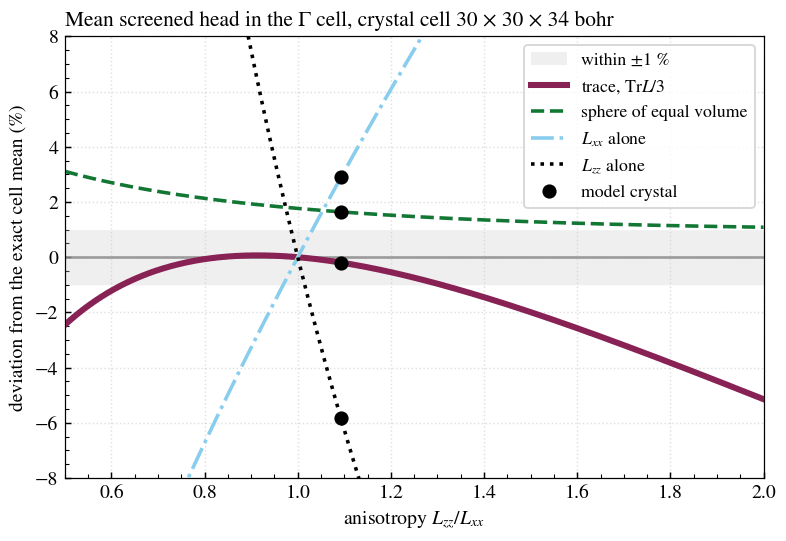

The screened Coulomb interaction of an insulator near Γ is $W(\mathbf q)=4\pi/(\mathbf q\cdot L\,\mathbf q)$ in atomic units, with a uniaxial screening tensor $L$ ($L_{xx}=L_{yy}$). The figure compares four shortcuts with the numerically exact mean of $W$ over the small cell around Γ. The black dots mark one tetragonal model crystal, not a real material.

**Question.** You may multiply the sphere result (green, dashed) by one constant, chosen to make it exact for isotropic $L$ and then kept fixed. For which anisotropies $L_{zz}/L_{xx}$ in the drawn range is the rescaled formula good to 1%?

**A.** None, because the green curve never enters the grey band.

**B.** From about 0.6 to 2.0.

**C.** From about 0.6 to 1.3, the same range as the trace.

**D.** The whole range from 0.5 to 2.0, because the sphere's only error is its shape.

**Answer: B.**

Read the height of the green curve at ratio 1. There $L$ has no preferred direction, so this height is purely the cost of replacing the cell by a sphere. The constant removes it, which for such small percentages amounts to sliding the whole curve down by that height. What counts afterwards is how far the curve strays from its own value at 1. Towards the right edge it sinks by only about 0.7 percentage points; towards the left it has risen by a full point just below 0.6.

The constant requires no knowledge of $L$: it is the ratio of the cell mean to the sphere mean for the bare interaction $4\pi/q^2$. The rescaled formula is therefore

$$\bar W\approx \bar W_{\rm bare}\int_0^1\frac{d\mu}{L_{xx}+(L_{zz}-L_{xx})\mu^2},$$

where $\bar W_{\rm bare}$ is the bare cell mean and $\mu$ the cosine of the angle to $z$. The range holds for this cell shape.

**Why the others fail**

- **A** judges the curve before rescaling. Its distance from zero is mostly a constant offset, and that is exactly what one factor can remove.
- **C** gives the range where the dark red curve lies in the band. The trace averages $L$ over directions first and inverts afterwards, which increasingly underestimates the mean at strong anisotropy. The sphere averages the inverse itself, so its curve doesn't bend down in the same way.
- **D** starts from a true statement but draws the wrong conclusion. The error does come only from the shape, yet its size depends on the anisotropy, because the box-shaped cell gives some directions more weight than others. One constant is good to 1% only while the green curve stays within about one point of its value at 1. At 0.5 it lies about 1.3 points above that value.